\section*{Does repeated rinsing cap the defect density in area-selective ALD of ZnO, and how good must each rinse be?}

I want to grow ZnO by atomic layer deposition next to Cu lines that are covered by a thiol inhibitor. Some ZnO islands still nucleate on the thiol-covered Cu, so I plan to work in supercycles: a block of ALD cycles, then an acetic acid rinse that removes islands from the Cu. Each rinse misses a few islands, and the next block adds new ones. Does the island density on the Cu keep climbing with the number of supercycles, or does it level off? And if a single leftover island ruins a die, what fraction of islands may a rinse miss if I need a certain yield?

\section*{Answer}

It levels off. If each block creates $n_0$ new islands per area and each rinse leaves an island in place with probability $s<1$, the density after the rinse tends to $n_0s/(1-s)$. A yield of at least $Y$ over a critical area $A$, however many supercycles you run, requires
\begin{equation}
s\le\frac{D}{n_0+D},\qquad D=-\frac{\ln Y}{A}.
\label{eq:claim}
\end{equation}
Here is the derivation.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The Cu starts free of islands. In each supercycle, the number of new islands in the area $A$ is Poisson distributed with mean $n_0A$, where $n_0>0$ is the same in every supercycle. It is independent of the islands already present.
\item Each rinse leaves any given island in place with probability $s$, whatever the island's age and size, and independently of the other islands and of earlier rinses. The removal efficiency is $\eta=1-s$.
\item Islands do not merge, and each is counted at the position of its centre.
\item The critical area $A$ is the total thiol-covered Cu area of one die on which an island causes failure. The die passes if $A$ holds no island after the last rinse. The required yield satisfies $0<Y<1$.
\end{enumerate}

Let $n_N$ be the mean number of islands per area \emph{after} the rinse of supercycle $N$, with $n_0$ reserved for the new islands per supercycle. The starting density is zero.

\subsection*{Step 1: the island count stays Poisson distributed}

The yield needs the probability of finding no island, so the mean density does not suffice. We need the distribution of the count, and a supercycle changes it in two ways.

\emph{Adding new islands.} Let the old count have a Poisson distribution with mean $\mu$ and the independent new count one with mean $\nu$. The probability of $m$ islands in total is
\begin{equation}
\sum_{j=0}^{m}\frac{e^{-\mu}\mu^j}{j!}\,\frac{e^{-\nu}\nu^{m-j}}{(m-j)!}
=\frac{e^{-(\mu+\nu)}}{m!}\sum_{j=0}^{m}\binom{m}{j}\mu^j\nu^{m-j}
=\frac{e^{-(\mu+\nu)}(\mu+\nu)^m}{m!},
\label{eq:add}
\end{equation}
by the binomial theorem. The total is Poisson distributed with mean $\mu+\nu$.

\emph{Rinsing.} Let the count before the rinse be Poisson distributed with mean $\lambda$. For $j$ islands to remain out of $m$, there are $\binom{m}{j}$ choices of survivors, each with probability $s^j(1-s)^{m-j}$. Summing over $m=j+r$ gives
\begin{equation}
\sum_{m=j}^{\infty}\frac{e^{-\lambda}\lambda^m}{m!}\binom{m}{j}s^j(1-s)^{m-j}
=\frac{e^{-\lambda}(s\lambda)^j}{j!}\sum_{r=0}^{\infty}\frac{[(1-s)\lambda]^r}{r!}
=\frac{e^{-s\lambda}(s\lambda)^j}{j!}.
\label{eq:thin}
\end{equation}
The remaining count is Poisson distributed with mean $s\lambda$.

The initial count of zero is a Poisson distribution with mean zero. By induction, the count in $A$ after every rinse is Poisson distributed.

\subsection*{Step 2: the density after $N$ supercycles}

The same two operations give the mean. Before the rinse of supercycle $N$, the mean count is the old mean plus $n_0A$. The rinse multiplies it by $s$. Dividing by $A$, and writing $\rho_N$ for the density $n_N$ so that the starting value $\rho_0=0$ cannot be confused with $n_0$, we have
\begin{equation}
\rho_N=s\,(\rho_{N-1}+n_0),\qquad \rho_0=0.
\label{eq:rec}
\end{equation}
For $s<1$, this map has the fixed point $\rho_*=s(\rho_*+n_0)$, that is,
\begin{equation}
\rho_*=\frac{n_0s}{1-s}.
\label{eq:fix}
\end{equation}
Subtracting the fixed-point equation from \eqref{eq:rec} gives $\rho_N-\rho_*=s(\rho_{N-1}-\rho_*)$. The distance from the fixed point shrinks by the factor $s$ in each supercycle. Since it starts at $-\rho_*$,
\begin{equation}
\rho_N=\rho_*\,(1-s^N)=n_0\,\frac{s(1-s^N)}{1-s}=n_0\,(s+s^2+\dots+s^N).
\label{eq:rhoN}
\end{equation}
The last form shows the generations: islands from the latest block have faced one rinse, those from the block before it two, and so on. As $N\to\infty$, $s^N\to0$ and $\rho_N\to\rho_*$. This is the residual defect density.

The point of counting matters. Just \emph{before} a rinse, the limiting density is $\rho_*+n_0=n_0/(1-s)$, which is at least $n_0$ for any $s$. The process must therefore end with a rinse for the residual density \eqref{eq:fix} to apply.

\subsection*{Step 3: from density to yield}

The count after the last rinse is Poisson distributed with mean $A\rho_N$, so the probability of no island in $A$ is $e^{-A\rho_N}$. The die meets the yield target if
\begin{equation}
e^{-A\rho_N}\ge Y
\quad\Longleftrightarrow\quad
\rho_N\le-\frac{\ln Y}{A}=D.
\label{eq:yield}
\end{equation}
Thus $D$ is the largest mean defect density that the target allows.

Now demand this for every $N$. For $0<s<1$, equation \eqref{eq:rhoN} shows that $\rho_N$ rises with $N$ and tends to $\rho_*$ from below. If $\rho_*\le D$, every $\rho_N$ is below $D$. If $\rho_*>D$, then $\rho_N$ exceeds $D$ once $N$ is large enough. The demand is therefore equivalent to $\rho_*\le D$. Because $1-s>0$, we may multiply by it:
\begin{equation}
n_0s\le D(1-s)
\quad\Longleftrightarrow\quad
s\le\frac{D}{n_0+D}
\quad\Longleftrightarrow\quad
\eta\ge\frac{n_0}{n_0+D}.
\label{eq:bound}
\end{equation}
The end points agree with this. For $s=0$ no island remains and the target is met. For $s=1$ the recursion gives $\rho_N=Nn_0$, which passes any $D$, and \eqref{eq:bound} excludes it because its right-hand side is below 1. This proves \eqref{eq:claim}.

For one fixed $N$, the condition is $s+s^2+\dots+s^N\le D/n_0$. The bound \eqref{eq:bound} is sufficient for it, since the finite sum does not exceed $s/(1-s)$.

\subsection*{Why not rinse once at the end?}

With the same $n_0$ and $s$, a single rinse after $N$ blocks acts on a mean density $Nn_0$ and leaves $sNn_0$. The target then requires $s\le D/(Nn_0)$, which tightens as $N$ grows. For $N\ge2$ and $0<s<1$, we have $s+s^2+\dots+s^N<Ns$, so rinsing in every supercycle leaves fewer islands. The older islands get further chances to be removed.

\subsection*{Numbers for ZnO on thiol-covered Cu}

Take a die with a critical Cu area of 0.05 mm$^2$, a required yield of 0.9, and 20 supercycles. For the model, I assume that each block creates 2000 ZnO islands per mm$^2$ on the thiol-covered Cu. The allowed density is
\begin{equation}
D=-\frac{\ln Y}{A}=2.11\ \mathrm{mm^{-2}}.
\end{equation}
By \eqref{eq:bound}, an acetic acid rinse may leave at most 0.105 \% of the islands, so its removal efficiency must be at least 99.895 \%. A single rinse at the end could leave at most 52.7 ppm of them.

Suppose that one rinse leaves an island with an assumed probability of 0.01. After the 20 supercycles, the residual density is 20.2 mm$^{-2}$ and the yield is 0.364, which misses the target.

Now use two such rinses in a row after each block. By premise 2, an island survives both with probability $s^2$, which replaces $s$ in \eqref{eq:rhoN}. The residual density falls to 0.200 mm$^{-2}$ and the yield rises to 0.990. In this model, the double rinse meets the target.

How many islands may one rinse miss under each rinsing schedule? The plot shows the yield after 20 supercycles against the probability $s$ that an island survives one rinse, with $n_0=2000$ mm$^{-2}$ and $A=0.05$ mm$^2$ held fixed. The curves fall below the required yield at about $s=5.27 \times 10^{-5}$ for one rinse at the end, 0.00105 for one rinse after each block and 0.0324 for two, so rinsing more often tolerates a much poorer rinse.

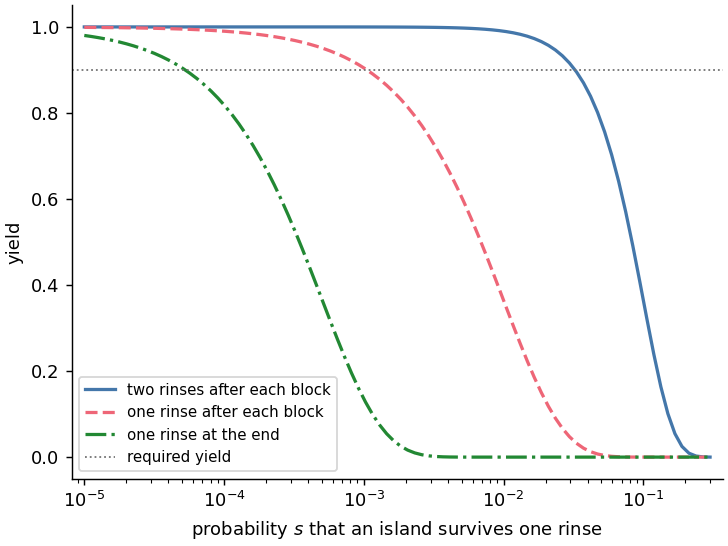

